\section*{Plunge depth needed to engage the $n$ highest diamonds}

I derive how far a diamond conditioning disc must sink into a polishing pad, counted from the first touch, before $n$ of its diamonds are engaged. I first reduce this depth to a sum of height gaps between consecutively ranked diamonds. I then find the joint probability law of the gaps, and from that law the mean, the spread and the distribution of the depth.

\subsection*{Premises and conventions}

The disc carries $N$ diamonds, or grits. The protrusion $h_i$ of diamond $i$ is the distance of its tip from a reference plane fixed in the disc, counted positive toward the pad. I work from three premises.

\textbf{(P1) Heights.} Each protrusion is $h_i=h_0+x_i$, where $h_0\ge 0$ is a constant and the excess heights $x_1,\dots,x_N$ are independent random variables with the common exponential density
\begin{equation}
f(x)=\frac{1}{s}\,e^{-x/s},\qquad x\ge 0 .
\label{eq:density}
\end{equation}
The length $s>0$ is the scale of the distribution. Integrating from $x$ to infinity gives the probability that a given excess height is greater than $x$, which is $e^{-x/s}$.

\textbf{(P2) Disc.} The disc is rigid. Its tips keep their positions relative to the reference plane during the plunge, and the reference plane stays parallel to the pad surface.

\textbf{(P3) Pad.} The undisturbed pad surface is a plane, and a contact at one diamond does not move the surface beneath any other. A diamond is engaged when its tip has reached or passed this plane.

Probabilities $\Pr$, means $\mathrm{E}$ and variances $\mathrm{Var}$ refer to the ensemble of discs whose heights are drawn according to (P1). Since the density is continuous, two heights coincide with probability zero, and I can rank the excess heights strictly, from the top down:
\begin{equation}
y_1>y_2>\dots>y_N>0 .
\label{eq:rank}
\end{equation}
Rank 1 is thus the highest diamond. The target number $n$ is an integer with $2\le n\le N$. I write the harmonic numbers as
\begin{equation}
H_m=\sum_{j=1}^{m}\frac{1}{j},\qquad H_0=0 .
\label{eq:harmonic}
\end{equation}
I also need the moments of an exponential variable of arbitrary scale $a$. Integrating by parts $k$ times gives
\begin{equation}
\int_0^\infty x^k\,\frac{e^{-x/a}}{a}\,dx=k!\,a^k ,
\label{eq:moments}
\end{equation}
so the mean is $a$ and the variance is $2a^2-a^2=a^2$.

\subsection*{From the plunge to the height gaps}

Let $b$ be the distance from the reference plane to the pad surface. By (P2) and (P3) it has the same value at every diamond, so the tip of rank $j$ lies a distance $h_0+y_j-b$ below the pad surface. As I lower the disc, $b$ decreases, and the first touch occurs at $b=h_0+y_1$. I define the plunge depth as the travel past that point, $\delta=h_0+y_1-b$. Eliminating $b$ gives the penetration of the tip of rank $j$,
\begin{equation}
u_j(\delta)=\delta-(y_1-y_j),
\label{eq:penetration}
\end{equation}
where a negative value is a clearance. The constant $h_0$ has cancelled.

At a given depth the penetrations are ordered in the same way as the heights. The diamonds therefore engage in the order of their rank, and the $n$ highest are those that penetrate deepest. These are the ones I call aggressive. At least $n$ diamonds are engaged if and only if $u_n\ge 0$, and by \eqref{eq:penetration} the smallest depth at which this holds is
\begin{equation}
\delta_n=y_1-y_n .
\label{eq:depthdef}
\end{equation}
The same formula gives $\delta_1=0$ for the first touch.

I now define the gaps
\begin{equation}
g_j=y_j-y_{j+1}\quad(1\le j\le N-1),\qquad g_N=y_N .
\label{eq:gaps}
\end{equation}
The last one is the distance of the lowest tip from the level $h_0$; I include it so that there are as many gaps as heights. In the sum of the first $n-1$ gaps every intermediate height appears once with each sign, which leaves
\begin{equation}
\delta_n=\sum_{j=1}^{n-1}g_j .
\label{eq:telescope}
\end{equation}
The sum has $n-1$ terms because the first diamond is already engaged at zero depth.

\subsection*{The joint law of the gaps}

The argument of this section holds for any sample size $N\ge 1$. By independence, the joint density of the unranked heights is the product of $N$ factors \eqref{eq:density}, namely $s^{-N}\exp(-\sum_i x_i/s)$. A given ranked list arises from $N!$ different assignments of its values to the diamonds. These assignments are mutually exclusive, and they have the same density because the sum in the exponent is unchanged by a permutation. The joint density of the ranked heights is therefore
\begin{equation}
\rho_y(y_1,\dots,y_N)=\frac{N!}{s^N}\exp\Bigl(-\frac{1}{s}\sum_{j=1}^{N}y_j\Bigr)
\label{eq:jointy}
\end{equation}
in the region \eqref{eq:rank}, and zero outside it.

Next I change variables from heights to gaps. The inverse of \eqref{eq:gaps} is
\begin{equation}
y_j=\sum_{k=j}^{N}g_k .
\label{eq:inverse}
\end{equation}
To transform the density I need the new region, the Jacobian and the new form of the exponent.

For the region, each of the $N$ inequalities in \eqref{eq:rank} says that one gap is positive. The region becomes $g_1>0,\dots,g_N>0$, with no condition that links one gap to another.

For the Jacobian, \eqref{eq:inverse} shows that $\partial y_j/\partial g_k$ equals 1 when $k\ge j$ and 0 when $k<j$. This matrix is triangular with ones on its diagonal, so its determinant is 1.

For the exponent, I note that the gap $g_k$ contributes to each of the $k$ heights $y_1,\dots,y_k$ that lie above it. Exchanging the order of summation gives
\begin{equation}
\sum_{j=1}^{N}y_j=\sum_{j=1}^{N}\sum_{k=j}^{N}g_k
=\sum_{k=1}^{N}\sum_{j=1}^{k}g_k=\sum_{k=1}^{N}k\,g_k .
\label{eq:exchange}
\end{equation}

I insert these three results into \eqref{eq:jointy} and write $N!$ as the product of the integers $j$ from 1 to $N$, assigning one integer to each gap. The joint density of the gaps is then
\begin{equation}
\rho_g(g_1,\dots,g_N)=\prod_{j=1}^{N}\frac{j}{s}\,e^{-j g_j/s},\qquad g_j>0 .
\label{eq:jointg}
\end{equation}
Each factor depends on a single gap, and each integrates to one, since it is an exponential density of scale $s/j$. Integrating out any set of gaps therefore leaves the product of the remaining factors. This proves that the gaps are independent and that $g_j$ is exponential with scale $s/j$. From \eqref{eq:moments},
\begin{equation}
\mathrm{E}[g_j]=\frac{s}{j},\qquad \mathrm{Var}[g_j]=\frac{s^2}{j^2} .
\label{eq:gapmean}
\end{equation}
The factor $1/j$ comes from \eqref{eq:exchange}: widening the $j$-th gap by a length $\ell$, with the other gaps fixed, raises $j$ tips by $\ell$, and each raised tip multiplies the density by $e^{-\ell/s}$.

\subsection*{The mean gap by a second route}

I can confirm the mean gap without the change of variables. Let $m(x)$ be the number of excess heights greater than a level $x\ge 0$. For $1\le j\le N-1$, this number equals $j$ when $y_{j+1}\le x<y_j$ and at no other level. The gap is therefore the length of the set of levels at which $m(x)=j$:
\begin{equation}
g_j=\int_0^\infty \mathbf{1}\bigl[m(x)=j\bigr]\,dx ,
\label{eq:indicator}
\end{equation}
where $\mathbf{1}[\,\cdot\,]$ is 1 if its condition holds and 0 otherwise. The integrand is non-negative, so Tonelli's theorem lets me take the mean inside the integral, where it turns the indicator into a probability.

By (P1) each diamond exceeds the level $x$ independently with probability $q=e^{-x/s}$, so $m(x)$ is binomial. I use $q$ as the integration variable. Then $dx=-s\,dq/q$, and $q$ runs from 1 to 0 as $x$ runs from 0 to infinity, which gives
\begin{equation}
\mathrm{E}[g_j]=\int_0^\infty\binom{N}{j}q^j(1-q)^{N-j}\,dx
=s\binom{N}{j}\int_0^1 q^{j-1}(1-q)^{N-j}\,dq .
\label{eq:binomialroute}
\end{equation}
The last integral is Euler's beta integral with the positive integer arguments $j$ and $N-j+1$. Its value is $(j-1)!\,(N-j)!/N!$, and so
\begin{equation}
\mathrm{E}[g_j]=s\,\frac{N!}{j!\,(N-j)!}\,\frac{(j-1)!\,(N-j)!}{N!}=\frac{s}{j},
\label{eq:secondroute}
\end{equation}
in agreement with \eqref{eq:gapmean}.

\subsection*{Mean and spread of the plunge depth}

The mean of a sum is the sum of the means. Applying this to \eqref{eq:telescope}, with the mean gaps \eqref{eq:gapmean}, I obtain the main result:
\begin{equation}
\boxed{\;\mathrm{E}[\delta_n]=s\Bigl(1+\frac12+\dots+\frac{1}{n-1}\Bigr)=s\,H_{n-1}\;}
\label{eq:main}
\end{equation}
It holds under (P1) to (P3) for $2\le n\le N$. On average the second diamond engages a distance $s$ past the first touch, the third a further $s/2$ on, and the fourth a further $s/3$ after that.

The number of grits does not appear in \eqref{eq:main}. To see where it has gone, I take the mean of \eqref{eq:inverse}:
\begin{equation}
\mathrm{E}[y_j]=s\sum_{k=j}^{N}\frac{1}{k}=s\,(H_N-H_{j-1}) .
\label{eq:meanheight}
\end{equation}
Adding grits raises the mean height of every fixed rank by the same amount, through the term $sH_N$. This moves the position of first touch, and it cancels in the difference $y_1-y_n$.

Because the gaps are independent, their variances add as well:
\begin{equation}
\sigma_n^2\equiv\mathrm{Var}[\delta_n]=s^2\sum_{j=1}^{n-1}\frac{1}{j^2}<\frac{\pi^2}{6}\,s^2 .
\label{eq:variance}
\end{equation}
The bound follows by extending the sum to infinity and using Euler's sum of the inverse squares. The disc-to-disc standard deviation $\sigma_n$ is thus at least $s$ and less than $\pi s/\sqrt6$ for every admissible $n$. The first gap contributes $s^2$ to the variance, so the distance between the two highest tips accounts for more than the fraction $6/\pi^2$ of it.

\subsection*{Growth with the number of engaged diamonds}

To turn the harmonic number into a logarithm with a bounded remainder, I compare each term $1/j$ with the integral of $1/x$ from $j$ to $j+1$. The difference is
\begin{equation}
a_j=\frac1j-\ln\frac{j+1}{j}=\int_0^1\Bigl(\frac1j-\frac{1}{j+t}\Bigr)dt
=\int_0^1\frac{t\,dt}{j(j+t)} .
\label{eq:aj}
\end{equation}
The denominator of the last integrand lies between $j^2$ and $j(j+1)$, and the integral of $t$ is $1/2$. Using also $j^2>j^2-\frac14$, I find
\begin{equation}
\frac12\Bigl(\frac1j-\frac1{j+1}\Bigr)<a_j<\frac{1}{2j^2}
<\frac12\Bigl(\frac{1}{j-\frac12}-\frac{1}{j+\frac12}\Bigr).
\label{eq:ajbounds}
\end{equation}
The $a_j$ are therefore positive and their series converges. In its partial sums the logarithms telescope, so that $a_1+\dots+a_{n-1}=H_{n-1}-\ln n$. The limit of this expression is by definition Euler's constant $\gamma$.

I call the remainder of the series $r_n=a_n+a_{n+1}+\dots$, so that $H_{n-1}=\ln n+\gamma-r_n$. The two outer members of \eqref{eq:ajbounds} telescope when summed from $j=n$ to infinity, and they give
\begin{equation}
\mathrm{E}[\delta_n]=s\,(\ln n+\gamma-r_n),\qquad \frac{1}{2n}<r_n<\frac{1}{2n-1} .
\label{eq:log}
\end{equation}
The mean depth thus grows logarithmically with $n$. For $2n\le N$, doubling the number of engaged diamonds takes the additional mean travel
\begin{equation}
\mathrm{E}[\delta_{2n}]-\mathrm{E}[\delta_n]=s\,(\ln 2+r_n-r_{2n}),
\label{eq:doubling}
\end{equation}
which exceeds $s\ln2$ by less than $s/(2n-1)$, because $0<r_{2n}<r_n$.

\subsection*{The full distribution of the depth}

I stop the disc at the moment when diamond $n$ touches. Setting $\delta=\delta_n$ in \eqref{eq:penetration}, I find for the penetrations of the $n-1$ higher diamonds
\begin{equation}
u_j(\delta_n)=y_j-y_n=\sum_{k=j}^{n-1}g_k,\qquad 1\le j\le n-1 .
\label{eq:utouch}
\end{equation}
This is \eqref{eq:inverse} with $N$ replaced by $n-1$. Moreover, the joint density of $g_1,\dots,g_{n-1}$ is the product of the first $n-1$ factors of \eqref{eq:jointg}, which is \eqref{eq:jointg} itself with $N$ replaced by $n-1$. The penetrations \eqref{eq:utouch} consequently have the same joint law as a ranked sample of $n-1$ independent exponential variables of scale $s$.

The largest of them is $u_1(\delta_n)=\delta_n$. The largest member of a sample is at most $\delta$ if and only if every member is at most $\delta$, and for independent members these probabilities multiply. Hence
\begin{equation}
F_n(\delta)\equiv\Pr(\delta_n\le\delta)=\bigl(1-e^{-\delta/s}\bigr)^{n-1},\qquad\delta\ge0 .
\label{eq:cdf}
\end{equation}
The whole distribution of the depth, like its mean, is independent of $N$.

To engage at least $n$ diamonds with a prescribed probability $p$, where $0<p<1$, I set $F_n(\delta)=p$. Taking the root of order $n-1$ gives $1-e^{-\delta/s}=p^{1/(n-1)}$, and solving for the depth gives the quantile
\begin{equation}
\delta_{n,p}=-s\ln\bigl(1-p^{1/(n-1)}\bigr).
\label{eq:quantile}
\end{equation}
The median is the case $p=1/2$.

The quantile \eqref{eq:quantile} grows with $n$ in much the same way as the mean \eqref{eq:main}: the figure shows the median, the depth for $p=0.95$ and the mean in units of $s$, drawn as continuous curves through the integers $n$ and valid for any $N\ge n$. The mean approaches the logarithmic form $\ln n+\gamma$ of \eqref{eq:log} from below, and the median stays below the mean. At large $n$ the curves become parallel straight lines on the logarithmic axis, so a larger target shifts the distribution to greater depth and hardly changes its width.

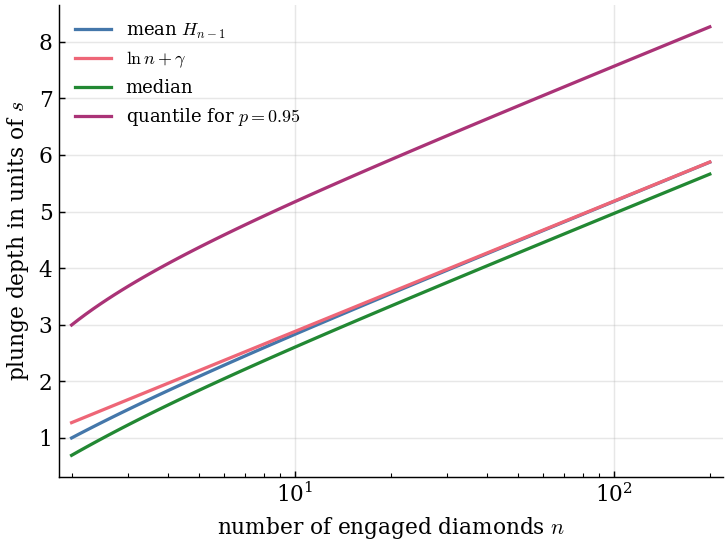

\subsection*{The number engaged at a preset depth}

I now fix a depth $\delta>0$ and ask for the number $K$ of engaged diamonds. The events $K\ge n$ and $\delta_n\le\delta$ are the same event. With the abbreviation $w=e^{-\delta/s}$, equation \eqref{eq:cdf} gives $\Pr(K\ge n)=(1-w)^{n-1}$, and this also holds for $n=1$, since the highest diamond is engaged. Subtracting the probabilities for $n$ and $n+1$ yields
\begin{equation}
\Pr(K=n)=w\,(1-w)^{n-1},\qquad 1\le n<N ,
\label{eq:count}
\end{equation}
and the remaining probability $(1-w)^{N-1}$ belongs to $K=N$.

The count $K$ is the sum of the indicators of the events $K\ge k$ for $k$ from 1 to $N$. Its mean is therefore a finite geometric series,
\begin{equation}
\mathrm{E}[K]=\sum_{k=1}^{N}(1-w)^{k-1}=\frac{1-(1-w)^N}{w} .
\label{eq:meancount}
\end{equation}
At fixed depth this tends to $1/w=e^{\delta/s}$ as $N\to\infty$. In that limit the mean count reaches $n$ at the depth $s\ln n$. By \eqref{eq:log}, the mean depth needed for $n$ diamonds is larger than this by $s(\gamma-r_n)$, a positive amount since $\gamma-r_n=a_1+\dots+a_{n-1}$.

A search that is to pick out the $n$ highest diamonds and no others needs $K=n$. For $2\le n<N$, the probability \eqref{eq:count} vanishes at $w=0$ and at $w=1$. Its logarithmic derivative with respect to $w$ is $1/w-(n-1)/(1-w)$, which has its single zero at $w=1/n$. The best preset depth is therefore $s\ln n$, and the probability of success there is
\begin{equation}
\max_{\delta}\,\Pr(K=n)=\frac1n\Bigl(1-\frac1n\Bigr)^{n-1} .
\label{eq:best}
\end{equation}
No depth chosen in advance isolates the $n$ highest diamonds with a probability as large as $1/n$.

\subsection*{How the penetration is shared}

To measure how far the highest diamonds dominate, I return to the moment when diamond $n$ touches and add up the penetrations \eqref{eq:utouch}. The exchange of summations used in \eqref{eq:exchange} gives the total
\begin{equation}
U=\sum_{j=1}^{n-1}u_j(\delta_n)=\sum_{k=1}^{n-1}z_k,\qquad z_k=k\,g_k .
\label{eq:total}
\end{equation}
Multiplying an exponential variable of scale $s/k$ by $k$ gives one of scale $s$. The $z_k$ are thus independent and identically distributed with mean $s$, and $\mathrm{E}[U]=(n-1)s$.

By this symmetry the $n-1$ ratios $z_k/U$ have equal means. They add up to one, so each has the mean $1/(n-1)$. Writing \eqref{eq:utouch} as the sum of $z_k/k$ from $k=j$ to $n-1$ and dividing by $U$, I obtain the mean share of the diamond of rank $j$:
\begin{equation}
\mathrm{E}\Bigl[\frac{u_j(\delta_n)}{U}\Bigr]=\frac{1}{n-1}\sum_{k=j}^{n-1}\frac1k
=\frac{H_{n-1}-H_{j-1}}{n-1} .
\label{eq:share}
\end{equation}
The highest diamond takes on average $H_{n-1}$ times the share that it would have if the total were divided equally among the $n-1$ penetrating tips.

\subsection*{An exponential tail in place of an exponential distribution}

The depth $\delta_n$ is fixed by the $n$ highest tips, so I can weaken (P1) and bound the resulting change. I keep (P2) and (P3) and replace (P1) by the following premise.

\textbf{(P1$'$) Tail.} The protrusions are independent and non-negative, with a common continuous distribution. Above a threshold $h_*\ge0$ this distribution obeys
\begin{equation}
\Pr(h_i>h_*+x)=\varphi\,e^{-x/s},\qquad x\ge0 ,
\label{eq:tail}
\end{equation}
where $0<\varphi\le1$ is the probability of exceeding the threshold. Its form below the threshold is left open.

The number $M$ of diamonds above the threshold is binomial, so the probability that there are fewer than $n$ of them is
\begin{equation}
\varepsilon=\Pr(M<n)=\sum_{k=0}^{n-1}\binom{N}{k}\varphi^k(1-\varphi)^{N-k} .
\label{eq:eps}
\end{equation}
Once I specify which diamonds exceed the threshold, their excesses over it are independent. Each is greater than $x$ with the conditional probability $\varphi e^{-x/s}/\varphi=e^{-x/s}$. These $M$ diamonds therefore satisfy (P1), with $h_*$ in place of $h_0$ and $M$ in place of $N$.

If $M\ge n$, the $n$ highest diamonds are among them, and \eqref{eq:main} and \eqref{eq:cdf} hold for each such value of $M$. Neither formula contains $M$, so both hold conditionally on the whole event $M\ge n$. The law of total expectation then gives
\begin{equation}
\mathrm{E}[\delta_n]=(1-\varepsilon)\,sH_{n-1}+\varepsilon\,\mathrm{E}[\delta_n\mid M<n] .
\label{eq:split}
\end{equation}

If $M<n$, the depth $\delta_n$ is still non-negative, and it is at most the highest protrusion, because no protrusion is negative. The highest protrusion is at most $h_*$ plus the largest excess over the threshold, which I count as zero when $M=0$. By \eqref{eq:meanheight} that excess has the conditional mean $sH_M\le sH_{n-1}$. The conditional mean in \eqref{eq:split} thus lies between 0 and $h_*+sH_{n-1}$, and inserting these two limits gives
\begin{equation}
(1-\varepsilon)\,sH_{n-1}\;\le\;\mathrm{E}[\delta_n]\;\le\;sH_{n-1}+\varepsilon\,h_* .
\label{eq:tailbound}
\end{equation}

\subsection*{Numerical illustration: the aggressive few among 20000 grits}

I take a model disc with $N=20000$ grits and search for its $n=10$ most aggressive diamonds, which make up 0.05\,\% of the total. I adopt (P1) to (P3) with an assumed scale $s=5\,\mu\mathrm{m}$, so the numbers that follow belong to this model.

By \eqref{eq:meanheight}, the highest tip stands on average 52.4\,$\mu$m above the level $h_0$, and the tenth stands 38.3\,$\mu$m above it. The mean gaps \eqref{eq:gapmean} between them shrink from 5\,$\mu$m for the first to 0.556\,$\mu$m for the ninth. Their sum is the mean plunge depth \eqref{eq:main}:
\begin{equation}
\mathrm{E}[\delta_{10}]=s\,H_9=5\,\mu\mathrm{m}\times 2.829=14.145\,\mu\mathrm{m} .
\label{eq:number}
\end{equation}
The logarithmic form \eqref{eq:log} brackets this value between 14.136 and 14.149\,$\mu$m. The standard deviation from disc to disc, from \eqref{eq:variance}, is 6.2\,$\mu$m.

The table gives the mean \eqref{eq:main}, the standard deviation from \eqref{eq:variance}, and the quantiles \eqref{eq:quantile} for the median and for $p=0.95$, for several target numbers on this disc. All lengths are in micrometres.

\begin{center}
\begin{tabular}{rcccc}
\hline
$n$ & mean & standard deviation & median & depth for $p=0.95$ \\
\hline
2 & 5.0 & 5.0 & 3.5 & 15.0 \\
3 & 7.5 & 5.6 & 6.1 & 18.4 \\
5 & 10.4 & 6.0 & 9.2 & 21.8 \\
10 & 14.1 & 6.2 & 13.0 & 25.9 \\
20 & 17.7 & 6.3 & 16.6 & 29.6 \\
\hline
\end{tabular}
\end{center}

Going from ten to twenty engaged diamonds takes a further 3.59\,$\mu$m on average, compared with $s\ln2=3.47\,\mu\mathrm{m}$ in \eqref{eq:doubling}. This is less than the mean travel from the first diamond to the second. At the moment when the tenth diamond touches, the mean total penetration is 45\,$\mu$m. By \eqref{eq:share}, the highest diamond takes on average 31.4\,\% of the total, and the three highest together take 66.5\,\%.

If I preset the plunge to the mean depth \eqref{eq:number}, the probability \eqref{eq:cdf} of engaging at least ten diamonds is 0.578, and the mean count \eqref{eq:meancount} is 16.9. Raising that probability to 0.95 takes a depth of 25.9\,$\mu$m, where the mean count has grown to 176. The best preset depth for engaging the ten highest and no others is $s\ln n=11.5\,\mu\mathrm{m}$, and by \eqref{eq:best} it succeeds with a probability of 3.87\,\%.

Finally I weaken the height premise to (P1$'$), with the same scale, an assumed threshold $h_*=80\,\mu\mathrm{m}$ and an assumed tail probability $\varphi=0.001$. On average $N\varphi=20$ grits then lie in the exponential tail, and \eqref{eq:eps} gives a probability of 0.50\,\% that fewer than ten do. Whatever the distribution of the protrusions below the threshold, \eqref{eq:tailbound} places the mean plunge depth needed to engage the ten highest of the 20000 diamonds between 14.07 and 14.54\,$\mu$m.